# Etch time and street loading in plasma dicing

## Question

A silicon wafer of thickness $h$ = 50 µm is cut by plasma etching into square dies of side $L$ = 0.25 mm, separated by streets of width $s$ = 15 µm. The model reactor is defined by four premises.

1. The patterned area $A$ is tiled by square cells of pitch $L+s$, each holding one masked die. The exposed silicon is that of the street floors.
2. The etch is vertical, the mask lasts throughout, and the cut is complete when the floors reach the depth $h$.
3. The gas is well mixed and in a steady state, with etchant number density $n$. The source supplies $G$ etchant particles per unit time. Pumping and the chamber walls remove $Sn$ particles per unit time, where $S$ is a volume per unit time. The mask and the street sidewalls consume none.
4. The etch is reactant-limited: a street floor consumes $\kappa n$ particles per unit area and time, and each particle consumed removes a volume $\Omega$ of silicon. The floor sees the density $n$ whatever the depth and width of the street, so there is no aspect-ratio lag.

The positive constants $G$, $S$, $\kappa$ and $\Omega$ are independent of one another and of the layout. For the baseline, assume an unloaded etch rate $R_0$ = 0.25 µm/s and a loading coefficient $\Lambda$ = 5, both defined in part (a). These two values are assumed parameters, so all times and percentages below belong to the model.

**(a)** Derive the exposed area fraction $f$, the etch rate $R$ and the etch time $t$. Evaluate them for the baseline.

**(b)** Find the response of $t$ to small and to finite changes of the parameters.

**(c)** Each of the following changes is made separately, starting from the baseline. Predict the sign and size of its effect on $t$ by reasoning, then calculate the new time.

1. The die side is halved.
2. The street width is halved.
3. The die side is doubled.
4. The die side and the street width are both halved.
5. The wafer is thinned to half its thickness.
6. The supply $G$ is doubled.
7. The loss coefficient $S$ is doubled.
8. The surface rate constant $\kappa$ is doubled.
9. The patterned area is multiplied by 9/4.

**(d)** Can narrower streets shorten the baseline etch by one quarter? By one half? What thickness cancels the effect of change 1?

**(e)** How do changes 1 and 9 affect the etch time per die?

## Solution

### (a) Baseline

**Exposed fraction.** A cell has area $(L+s)^2$, of which $L^2$ is masked. With $x=s/L$,

$$
f=1-\frac{L^2}{(L+s)^2}=1-\frac{1}{(1+x)^2}. \tag{1}
$$

The two lengths enter $f$ through their ratio.

**Etch rate.** In the steady state the supply equals the sum of the chamber loss and the consumption on the exposed area $fA$:

$$
G=Sn+\kappa fAn, \qquad n=\frac{G}{S+\kappa fA}.
$$

The floor recedes at the speed $R=\Omega\kappa n$. Dividing numerator and denominator by $S$ gives

$$
R=\frac{R_0}{1+\Lambda f}, \qquad R_0=\frac{\Omega\kappa G}{S}, \qquad \Lambda=\frac{\kappa A}{S}. \tag{2}
$$

Thus $R_0$ is the rate in the limit $f\to0$. The coefficient $\Lambda$ is the ratio of the consumption by a fully exposed area $A$ to the chamber loss at the same density.

**Etch time.** By premises 2 and 4, neither $f$ nor $R$ changes with depth. Hence

$$
t=\int_0^h\frac{dz}{R}=\frac{h}{R_0}\,(1+\Lambda f). \tag{3}
$$

For the baseline, $x$ = 0.0600 and $f$ = 0.110. The loading factor is $1+\Lambda f$ = 1.55, the rate is $R$ = 0.161 µm/s, and the etch time is **$t$ = 310 s**.

### (b) Rules of response

Substituting $R_0$ and $\Lambda$ from (2) into (3) splits the time into an unloaded term and a loading term:

$$
t=t_{\mathrm u}+t_{\mathrm l}, \qquad t_{\mathrm u}=\frac{hS}{\Omega\kappa G}, \qquad t_{\mathrm l}=\frac{hfA}{\Omega G}. \tag{4}
$$

The unloaded term equals $h/R_0$ and does not contain the layout. The loading term is the street volume $hfA$ divided by $\Omega G$, the volume that the entire supply could remove per unit time. For the baseline, $t_{\mathrm u}$ = 200 s and $t_{\mathrm l}$ = 110 s.

Define the loading share

$$
w=\frac{t_{\mathrm l}}{t}=\frac{\Lambda f}{1+\Lambda f}, \qquad 0<w<1.
$$

It equals $\kappa fAn/G$, the fraction of the etchant that is consumed by silicon. Here $w$ = 0.355.

The response to the layout follows from the slope of (1):

$$
g(x)=\frac{df}{dx}=\frac{2}{(1+x)^3}>0, \qquad \frac{dg}{dx}=-\frac{6}{(1+x)^4}<0.
$$

So $f$ starts from zero at $x=0$, increases with $x$, and is concave. Its logarithmic slope is

$$
\eta=\frac{x\,g(x)}{f}=\frac{2}{(1+x)(2+x)}<1,
$$

with the baseline value $\eta$ = 0.916.

**Small changes.** The logarithmic differential of (4) weights each term by its share of the time:

$$
d\ln t=d\ln h-d\ln G+(1-w)\,(d\ln S-d\ln\kappa)+w\,d\ln A+w\eta\,(d\ln s-d\ln L). \tag{5}
$$

Since $0<w<1$ and $\eta>0$, the time increases with $h$, $S$, $A$ and $s$, and decreases with $G$, $\kappa$ and $L$, for every $\Lambda>0$. In particular, **smaller dies take longer at equal street width**. At the baseline the magnitudes of the coefficients, in descending order, are 1 for $h$ and $G$, 0.645 for $S$ and $\kappa$, 0.355 for $A$, and 0.325 for $s$ and $L$.

**Finite changes.** Let a prime mark a value after the change, and let $\delta=t'/t-1$ be the relative change of the time. Scaling the two terms of (4) separately, at fixed $\Omega$, gives

$$
1+\delta=\frac{h'}{h}\,\frac{G}{G'}\left[(1-w)\,\frac{S'}{S}\,\frac{\kappa}{\kappa'}+w\,\frac{A'}{A}\,\frac{f'}{f}\right]. \tag{6}
$$

When the change is confined to $L$ and $s$, this reduces to

$$
\delta=w\left(\frac{f'}{f}-1\right). \tag{7}
$$

### (c) The nine changes

#### 1. Die side halved

*Reasoning.* The ratio $x$ doubles, more silicon is exposed, and the etchant density falls, so the time rises. Because the slope $g$ decreases, the gain in $f$ between $x$ and $2x$ lies between $x\,g(2x)$ and $x\,g(x)=\eta f$. Equation (7) then gives

$$
w\eta\left(\frac{1+x}{1+2x}\right)^3<\delta<w\eta .
$$

The predicted rise is between 27.6% and 32.5%.

*Calculation.* With $L'$ = 0.125 mm, equation (1) gives $f'$ = 0.203. Equation (3) gives $t'$ = 403 s, a rise of **29.9%**, inside the predicted interval.

The size depends on the assumed $\Lambda$ through $w$. By (7), the rise tends to zero as $\Lambda\to0$ and to $f'/f-1$, or 84.4%, as $\Lambda\to\infty$.

#### 2. Street width halved

*Reasoning.* The ratio $x$ is halved, so $f$ and the time fall. A strictly concave function through the origin keeps more than half its value when its argument is halved, so $f'>f/2$. The slope on the interval from $x/2$ to $x$ exceeds $g(x)$, so $f$ falls by more than $x\,g(x)/2=\eta f/2$. Equation (7) gives

$$
-\frac{w}{2}<\delta<-\frac{w\eta}{2}.
$$

The predicted fall is between 16.3% and 17.7%.

*Calculation.* With $s'$ = 7.5 µm, the exposed fraction is $f'$ = 0.0574 and the time is $t'$ = 257 s, a fall of **17.0%**.

#### 3. Die side doubled

*Reasoning.* Doubling $L$ produces the same ratio $x$ as halving $s$. The time therefore falls by the same amount as in change 2.

*Calculation.* With $L'$ = 0.50 mm, $f'$ = 0.0574 and $t'$ = 257 s, a fall of **17.0%**.

At fixed $s$, the fraction $f$ runs from 0 for $L\to\infty$ to 1 for $L\to0$. The time for any die side consequently lies between $h/R_0$ = 200 s and $(h/R_0)(1+\Lambda)$ = 1200 s.

#### 4. Die side and street width both halved

*Reasoning.* There are four times as many cells, each with one quarter of the street area. The total exposed area is unchanged. The aspect ratio $h/s$ of the finished street doubles, but by premise 4 it does not enter the rate. The prediction is $\delta=0$.

*Calculation.* The ratio is still $x$ = 0.0600, so $f'$ = 0.110 and $t'$ = 310 s. The time is **unchanged**.

Changes 1 to 4 all follow from the dependence of (3) on the single ratio $x=s/L$, shown in the plot as $t$ against $L$ for $s$ = 15 µm and 7.5 µm, with $h$ = 50 µm, $R_0$ = 0.25 µm/s and $\Lambda$ = 5 held fixed. Both curves fall with increasing die side and stay between the limits of 1200 s and 200 s. On the logarithmic axis, halving $s$ shifts the whole curve to the left by a factor of 2 in $L$, so it has the same effect as doubling $L$ and is cancelled by halving $L$.

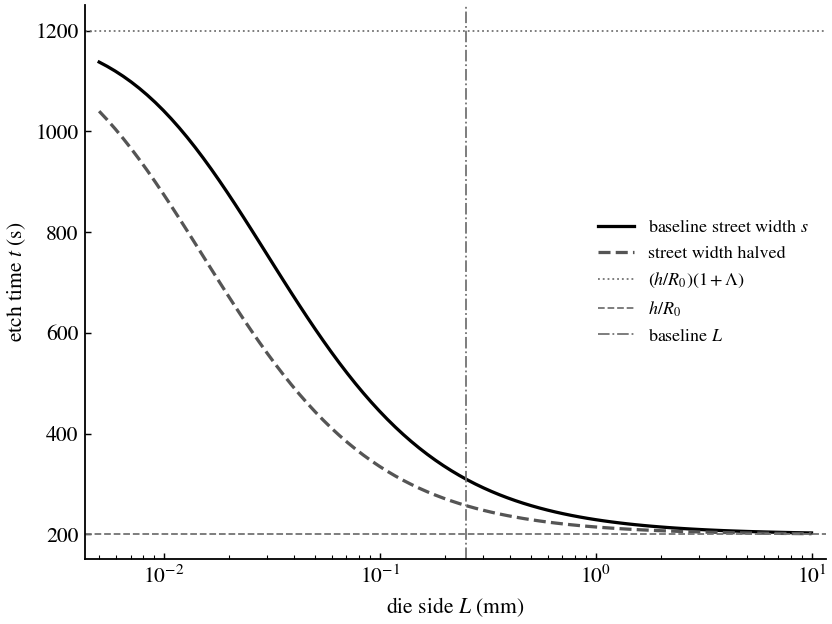

#### 5. Thickness halved

*Reasoning.* The etchant balance does not contain $h$. The floor recedes at the same speed through half the distance, so $\delta=-1/2$ for every layout and every $\Lambda$.

*Calculation.* With $h'$ = 25 µm, equation (3) gives $t'$ = 155 s, a fall of **50.0%**.

#### 6. Supply doubled

*Reasoning.* Both sinks are proportional to $n$, so twice the supply sustains twice the density and twice the rate. Both terms of (4) are halved, and $\delta=-1/2$.

*Calculation.* By (2), $R_0'$ = 0.50 µm/s and $\Lambda$ is unchanged. Then $t'$ = 155 s, a fall of **50.0%**.

#### 7. Loss coefficient doubled

*Reasoning.* A stronger chamber loss lowers the etchant density, so the time rises. In (4) the unloaded term doubles and the loading term stays the same. Hence $\delta=1-w$, a predicted rise of 64.5%.

*Calculation.* Both constants in (2) are halved: $R_0'$ = 0.125 µm/s and $\Lambda'$ = 2.5. Then $t'$ = 510 s, a rise of **64.5%**. The loading factor drops to 1.28, but the halving of $R_0$ outweighs this drop.

#### 8. Surface rate constant doubled

*Reasoning.* The floor reacts twice as fast at a given density, but it also depletes the gas more strongly. The sink that carried the share $w$ of the etchant doubles its coefficient, so the density falls by the factor $1/(1+w)$. The rate rises by the factor $2/(1+w)$, which lies between 1 and 2. Hence $\delta=-(1-w)/2$, a predicted fall of 32.3%.

*Calculation.* Both constants in (2) double: $R_0'$ = 0.50 µm/s and $\Lambda'$ = 10. Then $t'$ = 210 s, a fall of **32.3%**. Changes 6 and 8 give the same unloaded rate, but change 8 saves less time because it leaves $t_{\mathrm l}$ untouched.

#### 9. Patterned area multiplied by 9/4

*Reasoning.* The same supply must remove 9/4 times the street volume, so the time rises. The loading term grows by 5/4 of its value and the unloaded term stays the same. Hence $\delta=5w/4$, a predicted rise of 44.4%.

*Calculation.* The quantities $R_0$ and $f$ are unchanged, and $\Lambda'$ = 11.25. Then $t'$ = 448 s, a rise of **44.4%**.

#### Collected results

| Change | Predicted $\delta$ | $t'$ (s) | Calculated $\delta$ (%) |
|---|---|---|---|
| 1. $L$ halved | positive, below $w\eta$ | 403 | +29.9 |
| 2. $s$ halved | between $-w/2$ and $-w\eta/2$ | 257 | −17.0 |
| 3. $L$ doubled | as for change 2 | 257 | −17.0 |
| 4. $L$ and $s$ halved | 0 | 310 | 0 |
| 5. $h$ halved | $-1/2$ | 155 | −50 |
| 6. $G$ doubled | $-1/2$ | 155 | −50 |
| 7. $S$ doubled | $1-w$ | 510 | +64.5 |
| 8. $\kappa$ doubled | $-(1-w)/2$ | 210 | −32.3 |
| 9. $A$ times 9/4 | $5w/4$ | 448 | +44.4 |

### (d) Reaching a prescribed time

Narrowing the streets reduces $t_{\mathrm l}$ and leaves $t_{\mathrm u}$ fixed. Since $f'>0$, equation (7) requires $\delta>-w$: the saving stays below 35.5%. A saving of one quarter is therefore attainable, and **a saving of one half is not**.

Solving (7) for $f'$ and then (1) for $s'$ gives

$$
f'=f\left(1+\frac{\delta}{w}\right), \qquad s'=L\left(\frac{1}{\sqrt{1-f'}}-1\right).
$$

For $\delta=-1/4$ these yield $f'$ = 0.0325 and **$s'$ = 4.16 µm**.

To cancel change 1 by thinning, the product $h(1+\Lambda f)$ in (3) must keep its baseline value. With $f'$ = 0.203 for the halved die side,

$$
h'=h\,\frac{1+\Lambda f}{1+\Lambda f'},
$$

which gives **$h'$ = 38.5 µm**.

### (e) Time per die

The area $A$ holds $N=A/(L+s)^2$ dies, all etched at once. From (1) and (3), the time per die is

$$
\tau=\frac{t}{N}=\frac{h}{R_0A}\left[(L+s)^2+\Lambda s\,(2L+s)\right].
$$

Its derivative at fixed street width is

$$
\frac{\partial\tau}{\partial L}=\frac{2h}{R_0A}\,(L+s+\Lambda s)>0 .
$$

Smaller dies therefore take longer per wafer but less time per die. In change 1 the number of dies grows by the factor 3.58 while the etch time grows by the factor 1.30, so **$\tau'/\tau$ = 0.363**.

In change 9 the number of dies grows by the factor 9/4 and the etch time by the factor $1+5w/4$, which is smaller because $w<1$. The time per die falls in the ratio $\tau'/\tau=(4+5w)/9$, which gives **$\tau'/\tau$ = 0.642**.